Suppressed middle charge state of a negative-U centre: levels inferred from the neutral fraction

1. Model and conventions

Interstitial hydrogen in silicon is modelled as a centre that binds 0, 1 or 2 electrons, in the charge states H⁺, H⁰ and H⁻. The single-electron level E₁ is the energy needed to add the first electron and E₂ the energy needed to add the second, with the lattice relaxed in each state. The three states then have the energies 0, E₁ and E₁ + E₂. Their degeneracies are taken as 1, 2 and 1, where the 2 counts the spin of the unpaired electron. Levels are the values at the temperature T of the measurement, and they increase toward the conduction-band edge Ec. The correlation energy is U = E₂ − E₁, so a negative-U centre has E₂ = E₁ − |U|.

The centres are dilute, do not interact and form no complexes. They are in equilibrium with electrons of Fermi level μ. The conduction band is parabolic and non-degenerate, so the density of free electrons is

n = Nc exp[(μ − Ec)/(kT)],   (1)

where k is the Boltzmann constant and the effective density of states Nc is proportional to T^(3/2). The fractions of centres in the three states are f₊, f₀ and f₋, with sum 1. The mean charge per centre, in units of the elementary charge, is q = f₊ − f₋. Three abbreviations are used:

Em = (E₁ + E₂)/2,   x = (μ − Em)/(kT),   u = (E₁ − E₂)/(2kT).   (2)

For a negative-U centre u = |U|/(2kT) is positive. The standard error of a quantity X is written s(X).

2. Statements

(a) Occupation. H⁺ and H⁻ are equally numerous at μ = Em, the two-electron transition level. At any Fermi level

f₀ = 1/(1 + e^u cosh x),   q = −(1 − f₀) tanh x.   (3)

The neutral fraction is largest at the transition level, where for a negative-U centre it equals

f_max = 1/[1 + exp(|U|/(2kT))].   (4)

(b) Inversion. The ratio of charged to neutral centres, y = 1/f₀ − 1, depends on the electron density as

y = An + B/n,   (5)

with positive constants A and B. The centre has negative U if and only if 4AB > 1. With n* = √(B/A), its parameters are then

|U| = kT ln(4AB),   Em = Ec + kT ln(n*/Nc),
E₁ = Em + |U|/2,   E₂ = Em − |U|/2.   (6)

(c) Scatter. Let N samples, not all of the same n, give values of ln y with independent errors of zero mean and standard deviation σ. Let (5) be fitted by least squares in the relative deviations. Put tᵢ = tanh xᵢ for sample i, write ⟨t⟩ for the mean over the samples, and put Q = Σ(tᵢ − ⟨t⟩)². To first order in the errors,

s(|U|) = 2kTσ √(1/N + ⟨t⟩²/Q),   s(Em) = kTσ/√Q.   (7)

(d) Calibration. A factor c common to all values of y shifts the inferred |U| by 2kT ln c and leaves Em unchanged. A factor c common to all values of n/Nc shifts the inferred Em by kT ln c and leaves |U| unchanged.

(e) Charge. At every Fermi level q differs from −tanh x, a curve that does not contain U, by at most e^(−u)/2.

All five statements hold under the premises of section 1. They are proved in sections 4 to 8.

3. The data and the problem

Five differently doped samples are held at T = 400 K. For each there is a reading of n, as a Hall measurement would give it, and a reading of f₀, as a spin count divided by the total hydrogen density would give it. The readings are made for this exercise and rounded to two figures.

Sample | n (cm⁻³) | f₀
1 | 2.1 × 10¹³ | 1.5 × 10⁻⁴
2 | 8.6 × 10¹³ | 5.4 × 10⁻⁴
3 | 4.4 × 10¹⁴ | 0.0013
4 | 1.7 × 10¹⁵ | 5.5 × 10⁻⁴
5 | 8.2 × 10¹⁵ | 1.1 × 10⁻⁴

A further made-up reading gives the mean charge in sample 3 as q = -0.20, with standard error s(q) = 0.02. It is kept out of the fit and serves as a check. The effective density of states at this temperature is an assumed parameter, Nc = 4.0 × 10¹⁹ cm⁻³. The inferred levels therefore belong to the model and are not measured properties of hydrogen in silicon.

Errors of the neutral fraction are specified through ln y. Differentiating y = 1/f₀ − 1 gives

δ ln y = −δf₀/[f₀(1 − f₀)],   (8)

so an error in ln y has the size of the relative error in f₀ divided by 1 − f₀. Four sources of error are given, each of zero mean and independent of the others and of the error of q:

- scatter of ln y from sample to sample, σ = 0.05;
- a calibration error common to all values of ln y, of standard deviation σ_y = 0.20;
- a scale error common to all values of ln(n/Nc), of standard deviation σ_n = 0.15, which includes the uncertainty of Nc;
- a thermometer error common to all samples, of standard deviation σ_T = 2 K.

The readings of n are taken to have no scatter of their own. The problem is to find the sign of U and the values of |U|, Em, E₁, E₂ and f_max, with their standard errors.

4. Proof of the occupation law

In the grand canonical ensemble a state with j electrons, energy E and degeneracy g has the weight g exp[(jμ − E)/(kT)]. The three weights are

w₊ = 1,   w₀ = 2 exp[(μ − E₁)/(kT)],   w₋ = exp[(2μ − E₁ − E₂)/(kT)].   (9)

By (2), E₁ = Em + ukT and E₁ + E₂ = 2Em. Hence w₀ = 2e^(x − u) and w₋ = e^(2x). The weights of H⁺ and H⁻ are equal at x = 0, which places the two-electron transition at Em. The sum of the weights is

Z = 1 + 2e^(x − u) + e^(2x) = 2e^x (cosh x + e^(−u)).

Dividing each weight by Z gives

f₊ = e^(−x)/[2(cosh x + e^(−u))],
f₀ = e^(−u)/(cosh x + e^(−u)),
f₋ = e^x/[2(cosh x + e^(−u))].   (10)

The middle line is the first formula of (3). The other two lines give (f₊ − f₋)/(f₊ + f₋) = −tanh x, and f₊ + f₋ = 1 − f₀ turns this into the second formula of (3). Since cosh x has its minimum, 1, at x = 0, the neutral fraction peaks at Em with the value 1/(1 + e^u). This proves (4) and completes statement (a).

The Fermi level cancels from the combination

f₀²/(f₊f₋) = 4e^(−2u) = 4 exp[−|U|/(kT)].

This is the law of mass action for the reaction 2H⁰ → H⁺ + H⁻, which lowers the energy by 2E₁ − (E₁ + E₂) = |U|. Each such reaction removes two neutral centres, so the energy per neutral centre is |U|/2, the energy that appears in the exponent of (4).

The peak falls to half its height where 1 + e^u cosh x = 2(1 + e^u), that is, at cosh x = 2 + e^(−u). Its full width on the scale of the Fermi level is

Δμ = 2kT arcosh(2 + e^(−u)).   (11)

For every positive u this lies between 2kT arcosh 2 and 2kT arcosh 3, whereas the height tends to zero as u grows. The inversion accordingly takes |U| from the height of the peak and Em from its position.

5. Proof of the inversion, and the solution

The ratios of the weights (9), with μ eliminated through (1), are

f₊/f₀ = B/n,   with B = (Nc/2) exp[(E₁ − Ec)/(kT)],
f₋/f₀ = An,   with A = exp[(Ec − E₂)/(kT)]/(2Nc).   (12)

Their sum is y, which proves (5). The flank of the peak at low n thus measures E₁, and the flank at high n measures E₂. The product and the quotient of the two constants are

4AB = exp[(E₁ − E₂)/(kT)] = e^(2u),   B/A = Nc² exp[2(Em − Ec)/(kT)].

No sign of U was used in obtaining them, and the first shows that E₂ lies below E₁ if and only if 4AB > 1. Taking logarithms gives (6) and proves statement (b). It also follows that x = ln(n/n*), so n* is the electron density at the peak, and that f_max = 1/(1 + 2√(AB)).

For the fit, define the relative residual of sample i as

rᵢ = 1 − (Anᵢ + B/nᵢ)/yᵢ = 1 − Aaᵢ − Bbᵢ,

where aᵢ = nᵢ/yᵢ and bᵢ = 1/(nᵢyᵢ). The quantity to be minimised is χ² = Σrᵢ²/σ². Write S_a = Σaᵢ, S_b = Σbᵢ, S_aa = Σaᵢ², S_bb = Σbᵢ² and S_ab = Σaᵢbᵢ. Setting the derivatives of χ² with respect to A and B to zero gives

A S_aa + B S_ab = S_a,   A S_ab + B S_bb = S_b.

With D = S_aa S_bb − S_ab², the solution is

A = (S_a S_bb − S_b S_ab)/D,   B = (S_b S_aa − S_a S_ab)/D.   (13)

Because aᵢ/bᵢ = nᵢ², the lists of the aᵢ and the bᵢ are not proportional when at least two densities differ. The Cauchy–Schwarz inequality then gives D > 0, and the minimum is unique.

The readings of section 3 yield A = 1.05 × 10⁻¹² cm³ and B = 1.44 × 10¹⁷ cm⁻³. Then 4AB = 6.05 × 10⁵, which exceeds 1, so the centre has negative U. The peak lies at n* = 3.69 × 10¹⁴ cm⁻³, and u = 6.66. With kT = 34.47 meV, equation (6) gives

|U| = 459 meV,   Ec − Em = 400 meV,
Ec − E₁ = 170 meV,   Ec − E₂ = 629 meV.

By (4), the neutral fraction of this model centre does not exceed f_max = 0.00128 at any Fermi level, compared with a peak value of 1/2 for U = 0. By (11) the peak is 90.8 meV wide. The fit reproduces the samples as follows.

Sample | xᵢ | tᵢ | fitted f₀ | rᵢ/σ
1 | -2.87 | -0.994 | 1.46 × 10⁻⁴ | -0.59
2 | -1.46 | -0.897 | 5.68 × 10⁻⁴ | 0.97
3 | 0.17 | 0.173 | 0.00126 | -0.56
4 | 1.53 | 0.910 | 5.33 × 10⁻⁴ | -0.63
5 | 3.10 | 0.996 | 1.16 × 10⁻⁴ | 0.96

The minimum value is χ² = 2.9.

The fit of (5) is plotted as f₀ against n on logarithmic axes, together with the five readings at T = 400 K. The flank at low n approaches n/B and measures E₁, while the flank at high n approaches 1/(An) and measures E₂. Between them lies the peak, whose position n* = 3.69 × 10¹⁴ cm⁻³ gives Em and whose height f_max = 0.00128 gives |U|.

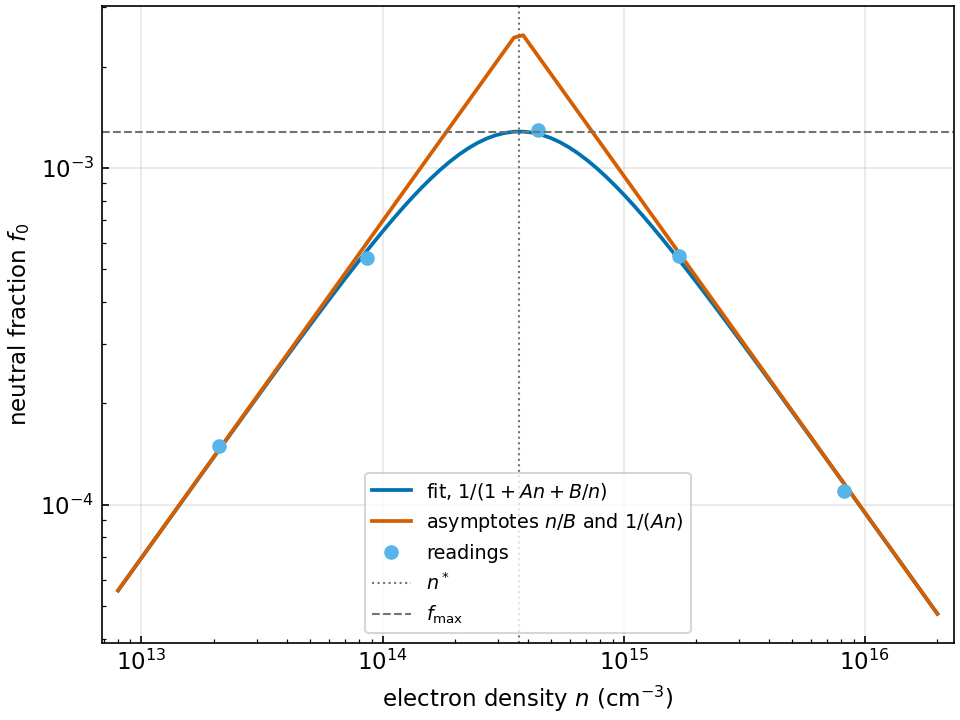

6. How the scatter carries through

Take as parameters u and ξ = ln(n*/Nc), so that |U| = 2kTu and Em = Ec + kTξ. By (3) the model reads

ln y = u + ln cosh x,   with x = ln(n/Nc) − ξ.

Small changes δu and δξ alter the model value of ln y for sample i by δu − tᵢδξ. Let the reading of ln yᵢ differ from its true value by εᵢ, and let δu and δξ be the resulting errors of the fitted parameters. To first order the residual is

rᵢ = εᵢ − δu + tᵢδξ.

Minimising Σrᵢ² requires Σrᵢ = 0 and Σtᵢrᵢ = 0. The first condition gives δu in terms of δξ, and inserting it into the second gives δξ:

δu = ⟨ε⟩ + ⟨t⟩δξ,   δξ = −Σ(tᵢ − ⟨t⟩)εᵢ/Q,   (14)

where ⟨ε⟩ is the mean of the εᵢ. Since the εᵢ are independent and have variance σ², the variance of ⟨ε⟩ is σ²/N and that of δξ is σ²/Q. Their covariance is proportional to Σ(tᵢ − ⟨t⟩), which vanishes. The variance of δu is therefore σ²(1/N + ⟨t⟩²/Q). Multiplying the standard deviation of δu by 2kT and that of δξ by kT proves (7).

The single-electron levels have the errors δE₁ = kT(δξ + δu) and δE₂ = kT(δξ − δu). By (14) these are kT[(1 + ⟨t⟩)δξ + ⟨ε⟩] and kT[(1 − ⟨t⟩)δξ − ⟨ε⟩], so

s(E₁) = kTσ √(1/N + (1 + ⟨t⟩)²/Q),
s(E₂) = kTσ √(1/N + (1 − ⟨t⟩)²/Q).   (15)

To this order the residuals are the projection of N independent errors onto a space of N − 2 dimensions. The expected minimum of χ² is thus N − 2, which is 3 here, against the value 2.9 found.

Equation (7) also shows where the samples should lie. For given N, s(|U|) takes its least value, 2kTσ/√N, when ⟨t⟩ = 0. Because each |tᵢ| is below 1, Q is below N, and s(Em) exceeds kTσ/√N. It approaches that bound when the samples are divided equally between the two far flanks. If instead all samples move far out on one flank, Q tends to zero and both first-order errors grow without bound. The present samples, with the tᵢ evaluated at the fitted parameters, have ⟨t⟩ = 0.038 and Q = 3.63.

7. How the common errors carry through

If every yᵢ is multiplied by c, the constants cA and cB reproduce the former residuals, so they are the new best fit. The product AB gains the factor c² and B/A is unchanged. By (6), |U| shifts by 2kT ln c and Em stays fixed, while E₁ rises and E₂ falls by kT ln c.

If every nᵢ is multiplied by c, the constants A/c and cB reproduce the former residuals. Now AB is unchanged and n* gains the factor c. Hence |U| stays fixed, while Em, E₁ and E₂ all rise by kT ln c. Dividing Nc by c has the same effect in (6). This proves statement (d). Neither kind of error changes χ², so the quality of the fit cannot reveal them.

The temperature does not enter (13). It enters (6) through the factor kT and through Nc, for which δ ln Nc = (3/2)δT/T. Differentiating at fixed A and B gives

δ|U| = |U| δT/T,   δ(E − Ec) = (E − Ec − 3kT/2) δT/T,   (16)

where E stands for any of Em, E₁ and E₂.

The four sources are independent, so their variances add for each inferred quantity. The table lists the standard errors in meV, with the levels measured from Ec. The first row comes from (7) and (15), the next two from the shifts just derived, and the fourth from (16).

Source | error of U | of Em | of E₁ | of E₂
Scatter | 1.5 | 0.9 | 1.2 | 1.2
Calibration of y | 13.8 | 0 | 6.9 | 6.9
Scale of n/Nc | 0 | 5.2 | 5.2 | 5.2
Temperature | 2.3 | 2.3 | 1.1 | 3.4
Total | 14.1 | 5.7 | 8.8 | 9.3

The solution of the inverse problem is therefore

U = −(459 ± 14) meV,
Ec − Em = (400 ± 6) meV,
Ec − E₁ = (170 ± 9) meV,
Ec − E₂ = (629 ± 9) meV.

The calibration of y supplies 96 per cent of the variance of |U|. Removing the scatter altogether would lower the standard error of |U| from 14.1 meV to 14.0 meV, so further samples cannot bring it below the latter value. The largest contribution to the error of Em is the scale of n/Nc.

The peak height f_max = 1/(1 + 2√(AB)) contains neither T nor Nc. From f_max = 1/(1 + e^u) follows δ ln f_max = −(1 − f_max)δu. Scatter and calibration together give

s(ln f_max) = (1 − f_max) √[σ²(1/N + ⟨t⟩²/Q) + σ_y²] = 0.20.

These errors presuppose the degeneracies 1, 2, 1. With general degeneracies g₊, g₀ and g₋ in (9), the factor 1/2 in (12) becomes g₊/g₀ in B and g₋/g₀ in A. The form (5) survives, and the inversion becomes

E₁ − E₂ = kT ln[g₀²AB/(g₊g₋)],
(E₁ + E₂)/2 = Ec + kT ln(n*/Nc) + (kT/2) ln(g₋/g₊).

Every choice of degeneracies fits equally well, so readings at one temperature cannot determine them. Doubling g₀ alone leaves Em unchanged and raises the inferred |U| by 2kT ln 2 = 47.8 meV, which is more than its total standard error above.

8. What the charge reading determines

By (3), q + tanh x = f₀ tanh x. Since f₀ is below e^(−u)/cosh x,

|q + tanh x| ≤ e^(−u) |sinh x|/cosh²x ≤ e^(−u)/2.

The last step uses cosh²x = 1 + sinh²x ≥ 2|sinh x|. This proves statement (e). For the inferred centre the bound is 6.4 × 10⁻⁴, which is smaller than s(q).

For a negative-U centre the bound is below s(q) whenever

|U| > 2kT ln[1/(2s(q))] = 222 meV.

At a given x the departure f₀ tanh x has the same sign for every U. Two negative-U centres with the same Em and any two values of |U| above this threshold therefore have mean charges that differ by less than s(q) at every Fermi level. The inferred |U| is above the threshold, so a charge reading of this precision does not distinguish it from any larger value.

The same reading does locate the transition. Put z = q/(1 − f₀). Then (3) gives x = −artanh z, and x = ln(n/n*) gives

n* = n exp(artanh z).

Sample 3 yields n* = 3.59 × 10¹⁴ cm⁻³, or Ec − Em = 400.6 meV, against 399.6 meV from the fit. Differentiation, with (8) for the error of f₀, gives

δ ln n* = [δq/(1 − f₀) − z f₀ δ ln y]/(1 − z²)

at fixed n. With scatter and calibration both counted in δ ln y, the standard deviation of the second term in the bracket is less than a hundredth of that of the first, and the second term is dropped. The standard error of ln n* from the charge reading is then s(q)/[(1 − f₀)(1 − z²)] = 0.021. That from the fit is σ/√Q = 0.026.

The common scale of n cancels in the ratio of the two values of n*, and neither value involves T or Nc. Their logarithms differ by 0.028, which is less than the standard error of the difference, 0.034. Within these errors the mean charge passes through zero at the Fermi level where the neutral fraction peaks, as statement (a) requires.